## Rigid-ion mass renormalisation and the red shift of vibrations

### Premises and conventions

Atomic units are used ($\hbar=m_e=e=4\pi\varepsilon_0=1$) except where a unit is written. Vector components carry the labels $a,b\in\{x,y,z\}$, and repeated labels are summed. The system is a closed-shell insulator whose spatial orbitals $\psi_i$ are real, doubly occupied and counted once each. The Car–Parrinello Lagrangian is

$$
\mathcal L=\mu\sum_i\langle\dot\psi_i|\dot\psi_i\rangle+\frac12\sum_I M_I\dot{\mathbf R}_I^2-E[\{\psi_i\},\{\mathbf R_I\}]+\sum_{ij}\Lambda_{ij}\left(\langle\psi_i|\psi_j\rangle-\delta_{ij}\right). \tag{1}
$$

The fictitious mass parameter $\mu$ has the dimension energy × time², so its atomic unit is $m_ea_0^2$. The multipliers $\Lambda_{ij}$ enforce orthonormality.

The derivation rests on four premises.

1. **Assignment.** Each orbital belongs to one ion. Overlaps between orbitals of different ions are set to zero in the orthonormality conditions.
2. **Rigid following.** If orbital $i$ belongs to ion $I$, then $\psi_i(\mathbf r,t)=\varphi_i(\mathbf r-\mathbf R_I(t))$ with a fixed function $\varphi_i$ that vanishes at infinity.
3. **Ground state.** The displaced orbitals minimise $E$ at the displaced ionic positions, so that $E=E_{\rm BO}(\{\mathbf R_I\})$, the Born–Oppenheimer energy.
4. **Symmetry and small amplitude.** The occupied orbitals of an ion together have cubic or spherical symmetry about its nucleus, and $E_{\rm BO}$ is expanded to second order in the displacements.

Premise 2 is first imposed as a constraint. It is later relaxed, in a model where the orbital may lag behind its nucleus.

### The additional mass

By the chain rule, premise 2 gives

$$
\dot\psi_i(\mathbf r,t)=-\dot R_{I,a}\,\partial_a\varphi_i(\mathbf r-\mathbf R_I). \tag{2}
$$

The norm of $\dot\psi_i$ does not depend on the origin of the integration variable. The fictitious kinetic energy of the orbitals of ion $I$ is therefore

$$
T_I^{\rm fict}=\mu\,\dot R_{I,a}\dot R_{I,b}\sum_{i\in I}\langle\partial_a\varphi_i|\partial_b\varphi_i\rangle
=\frac12\,\dot R_{I,a}\,\Delta M_{I,ab}\,\dot R_{I,b}, \tag{3}
$$

$$
\Delta M_{I,ab}=2\mu\sum_{i\in I}\langle\partial_a\varphi_i|\partial_b\varphi_i\rangle. \tag{4}
$$

The sum in (1) contains no products of different orbitals, and each orbital moves with one ion. Hence no term couples the velocities of different ions.

The tensor (4) is isotropic under premise 4. It is determined by $\gamma(\mathbf r,\mathbf r')=\sum_{i\in I}\varphi_i(\mathbf r)\varphi_i(\mathbf r')$, which is invariant under the rotations of the site. A twofold rotation about $z$ reverses the sign of the $xz$ and $yz$ components, and one about $x$ reverses that of the $xy$ component. These components must vanish. A threefold rotation about $[111]$ permutes $x$, $y$ and $z$, so the diagonal components are equal. Thus $\Delta M_{I,ab}=\Delta M_I\,\delta_{ab}$, where $\Delta M_I$ is one third of the trace.

Integration by parts, with vanishing boundary terms, gives

$$
\sum_a\langle\partial_a\varphi_i|\partial_a\varphi_i\rangle=\langle\varphi_i|-\nabla^2|\varphi_i\rangle=2t_i,
\qquad t_i=\langle\varphi_i|-\tfrac12\nabla^2|\varphi_i\rangle. \tag{5}
$$

The trace of (4) is therefore $4\mu\sum_i t_i$, and

$$
\boxed{\;\Delta M_I=\frac{4\mu}{3}\sum_{i\in I}\left\langle\psi_i\left|-\tfrac12\nabla^2\right|\psi_i\right\rangle\;} \tag{6}
$$

Two conventions affect the prefactor. The sum in (6) runs over spatial orbitals. The full electronic kinetic energy of the ion is $T_I=2\sum_{i\in I}t_i$, so equivalently $\Delta M_I=(2\mu/3)T_I$. If the Lagrangian has $\tfrac12\mu\langle\dot\psi_i|\dot\psi_i\rangle$ for each spatial orbital, $\mu$ is replaced by $\mu/2$ and the right side of (6) is halved.

The result also holds for a set $\psi_i'=\sum_jU_{ij}\psi_j$ with a time-independent unitary matrix $U$, because

$$
\sum_i\langle\dot\psi_i'|\dot\psi_i'\rangle=\sum_{jk}(U^\dagger U)_{jk}\langle\dot\psi_j|\dot\psi_k\rangle=\sum_j\langle\dot\psi_j|\dot\psi_j\rangle .
$$

### Frequency of a single moving ion

Under premises 1 to 3 the constraint terms in (1) vanish identically. The Lagrangian of the constrained motion is

$$
\mathcal L_{\rm eff}=\frac12\sum_I(M_I+\Delta M_I)\dot{\mathbf R}_I^2-E_{\rm BO}(\{\mathbf R_I\}). \tag{7}
$$

The forces are those of the Born–Oppenheimer surface, while the inertia has grown. Let one ion of mass $M$ move along $x$ with all other ions fixed, and let $E_{\rm BO}=E_0+\tfrac12Kx^2$ with $K>0$. The equation of motion $(M+\Delta M)\ddot x=-Kx$ gives

$$
\omega_{\rm CP}=\sqrt{\frac{K}{M+\Delta M}}=\omega_{\rm BO}\left(1+\frac{\Delta M}{M}\right)^{-1/2},\qquad \omega_{\rm BO}=\sqrt{\frac KM}. \tag{8}
$$

Since $\Delta M>0$, the shift is to the red. With $s=\Delta M/M$, Taylor's theorem with remainder gives, for some $\xi$ between 0 and $s$,

$$
\frac{\omega_{\rm CP}}{\omega_{\rm BO}}=1-\frac s2+\frac38\,\frac{s^2}{(1+\xi)^{5/2}}. \tag{9}
$$

The relative shift is thus $-\Delta M/(2M)$ to first order in $\mu$, and the remainder lies between 0 and $3s^2/8$.

The inverse square of the frequency, $\omega_{\rm CP}^{-2}=(M+\Delta M)/K$, is linear in $\mu$ at fixed orbitals. Two runs with parameters $\mu_1\ne\mu_2$ and frequencies $\omega_1,\omega_2$ therefore determine the limit $\mu\to0$:

$$
\frac1{\omega_{\rm BO}^2}=\frac{\mu_2\,\omega_1^{-2}-\mu_1\,\omega_2^{-2}}{\mu_2-\mu_1}. \tag{10}
$$

### Optical mode of two sublattices

In a zone-centre optical mode of a rock-salt crystal both sublattices move. Equation (8) must then be replaced by the corresponding two-body result. Let $x_A$ and $x_B$ be the displacements of the sublattices in a transverse mode. Translation invariance makes the energy per cell a function of their difference, $\tfrac12K(x_A-x_B)^2$. With $M_A'=M_A+\Delta M_A$ and $M_B'=M_B+\Delta M_B$,

$$
M_A'\ddot x_A=-K(x_A-x_B),\qquad M_B'\ddot x_B=K(x_A-x_B). \tag{11}
$$

Dividing each equation by its mass and subtracting gives an oscillator equation for $x_A-x_B$, with

$$
\omega_{\rm CP}^2=K\left(\frac1{M_A'}+\frac1{M_B'}\right). \tag{12}
$$

Setting both additional masses to zero gives $\omega_{\rm BO}^2$. If $B$ carries no dynamical orbitals, $\Delta M_B=0$, and the ratio becomes

$$
\frac{\omega_{\rm CP}^2}{\omega_{\rm BO}^2}
=\frac{M_A(M_A+M_B+\Delta M_A)}{(M_A+\Delta M_A)(M_A+M_B)}
=1-\frac{\Delta M_A}{M_A+\Delta M_A}\,\frac{M_B}{M_A+M_B}. \tag{13}
$$

The last factor is smaller than 1. At equal $\Delta M_A/M_A$ the relative red shift is therefore smaller than in (8), and it tends to that of (8) for $M_B\to\infty$. To first order in $\mu$,

$$
\frac{\omega_{\rm CP}-\omega_{\rm BO}}{\omega_{\rm BO}}\simeq-\frac{\Delta M_A}{2M_A}\,\frac{M_B}{M_A+M_B}. \tag{14}
$$

### Relaxing the rigid constraint

Let the orbitals of the single ion keep their shape but have their own centre $y$, while the nucleus is at $x$. By the steps leading to (6), their kinetic energy is $\tfrac12m\dot y^2$ with $m=\Delta M$. A quadratic energy in $x$ and $y-x$ has the form

$$
E=\tfrac12Kx^2+k\,x(y-x)+\tfrac12g(y-x)^2,\qquad g>0 .
$$

Premise 3 requires the minimum over $y$ at fixed $x$ to lie at $y=x$ for every $x$, hence $k=0$. The equations of motion are

$$
M\ddot x=-Kx+g(y-x),\qquad m\ddot y=-g(y-x). \tag{15}
$$

For harmonic motion with $\lambda=\omega^2$ the determinant condition is

$$
P(\lambda)=(K+g-M\lambda)(g-m\lambda)-g^2=0. \tag{16}
$$

The rigid result is $\lambda_R=K/(M+m)$. Expanding $P$ and using $Kg=g(M+m)\lambda_R$ leaves

$$
P(\lambda_R)=m\lambda_R(M\lambda_R-K)=-m^2\lambda_R^2<0. \tag{17}
$$

The roots $\lambda_-<\lambda_+$ satisfy $P(\lambda)=Mm(\lambda-\lambda_-)(\lambda-\lambda_+)$. The negative sign in (17) places $\lambda_R$ between them, and

$$
\frac{\lambda_R-\lambda_-}{\lambda_R}=\frac mM\,\frac{\lambda_R}{\lambda_+-\lambda_R}. \tag{18}
$$

The slow mode thus lies below the rigid result. Since $\lambda_+\lambda_-=Kg/(Mm)$ and $\lambda_-<\lambda_R$, the fast root obeys $\lambda_+>g(1/m+1/M)$. As $\mu\to0$, $m$ is proportional to $\mu$ and $\lambda_+$ grows at least as $1/\mu$. The right side of (18) is then of order $\mu^2$. Within this model the lag of the orbitals leaves the first-order shift $-\Delta M/(2M)$ unchanged.

### Orbital of a hydride ion

The kinetic energy in (6) is now obtained from a model of the isolated ion: two electrons in one orbital about a nucleus of charge $Z$,

$$
\varphi(r)=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r}. \tag{19}
$$

Its kinetic energy is $t=\tfrac12\int(\varphi')^2\,d^3r=\zeta^2/2$, since $\varphi'=-\zeta\varphi$ and $\varphi$ is normalised. The electrostatic potential of the unit charge density $\varphi^2$ is

$$
\Phi(r)=\frac{1-e^{-2\zeta r}(1+\zeta r)}{r}. \tag{20}
$$

It satisfies $(r\Phi)''=-4\pi r\varphi^2$, is finite at the origin and tends to $1/r$ at large distance. The attraction of two electrons to the nucleus is $-2Z\Phi(0)=-2Z\zeta$. Their mutual repulsion is

$$
\int\varphi^2\Phi\,d^3r=4\zeta^3\int_0^\infty\left[r e^{-2\zeta r}-(r+\zeta r^2)e^{-4\zeta r}\right]dr=\zeta-\frac{3\zeta}{8}=\frac{5\zeta}{8}. \tag{21}
$$

The energy $\zeta^2-2Z\zeta+5\zeta/8$ has its minimum at $\zeta=Z-5/16$. For the hydride ion $Z=1$, so $\zeta=11/16$. With one doubly occupied orbital, (6) becomes

$$
\Delta M_{\rm H}=\frac{2\mu}{3}\,\zeta^2. \tag{22}
$$

The same model supplies the stiffness $g$. If the orbital is displaced by $u$ from the nucleus, its kinetic energy and the repulsion remain the same, and the attraction becomes $-2Z\Phi(u)$. Expansion of (20) gives $\Phi(u)=\zeta-\tfrac23\zeta^3u^2+\dots$, so the energy rises by $\tfrac43Z\zeta^3u^2=\tfrac12gu^2$ and

$$
g=\frac83Z\zeta^3. \tag{23}
$$

### Numerical illustration: the hydride ion in LiH

The transverse optical mode of LiH is modelled by (11), with $A$ the hydride and $B$ the lithium sublattice. The Li 1s pair is placed in a pseudopotential that moves with the nucleus, so $\Delta M_{\rm Li}=0$. The hydride carries the isolated-ion orbital (19). The Born–Oppenheimer wavenumber of the model is set equal to the compiled TO value, 592.41 cm$^{-1}$ (arXiv:2311.05107). The bare masses are $M_{\rm H}=$ 1.008 amu and $M_{\rm Li}=$ 6.94 amu, and the run uses $\mu=$ 400 $m_ea_0^2$.

The steps are as follows.

1. The exponent $\zeta=11/16$ gives $t=$ 0.236 hartree.
2. Equation (6) gives $\Delta M_{\rm H}=$ 126 $m_e$ = 0.0691 amu, which is 6.86 % of $M_{\rm H}$.
3. A hydride ion moving alone would have $\omega_{\rm CP}/\omega_{\rm BO}=$ 0.9674 by (8).
4. For the optical mode, (13) gives a ratio of 0.9716 and a wavenumber of 575.57 cm$^{-1}$.

The shift of the optical mode is −16.8 cm$^{-1}$. The first-order formula (14) gives −17.7 cm$^{-1}$.

$\mu$ is varied in the figure, which shows the optical wavenumber from (13) and its first-order form (14) at fixed bare masses, fixed Born–Oppenheimer wavenumber and $\zeta=11/16$. Both curves leave the Born–Oppenheimer value with the same slope. As $\mu$ grows, the first-order line falls increasingly below the full rigid-ion result and so overestimates the red shift.

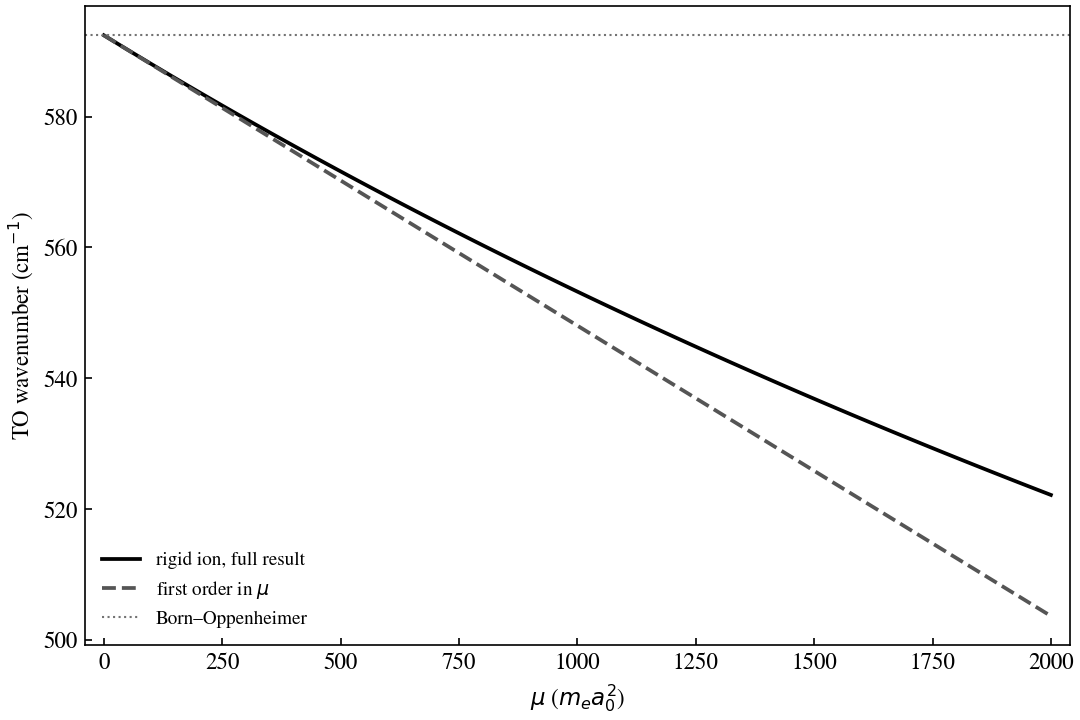

The lag of the orbital is included by adding its centre $y$ as a third coordinate, with the energy per cell

$$
E=\tfrac12K(x_{\rm H}-x_{\rm Li})^2+\tfrac12g(y-x_{\rm H})^2 \tag{24}
$$

and $g$ from (23). Here $K$ follows from the Born–Oppenheimer frequency as $K=\omega_{\rm BO}^2M_{\rm H}M_{\rm Li}/(M_{\rm H}+M_{\rm Li})$. Diagonalisation with the masses $M_{\rm Li}$, $M_{\rm H}$ and $\Delta M_{\rm H}$ gives a fast orbital mode at 1.88 × 10⁴ cm$^{-1}$, more than ten times the optical wavenumber. The optical mode lies 0.016 cm$^{-1}$ below the rigid result.

Within the rigid model the shift is removed by giving the hydride nucleus the input mass $M_{\rm H}-\Delta M_{\rm H}=$ 0.9389 amu. Its total inertia is then $M_{\rm H}$, and (12) returns $\omega_{\rm BO}$. A positive input mass requires $\mu<3M_{\rm H}/(4t)$, which the chosen $\mu$ satisfies.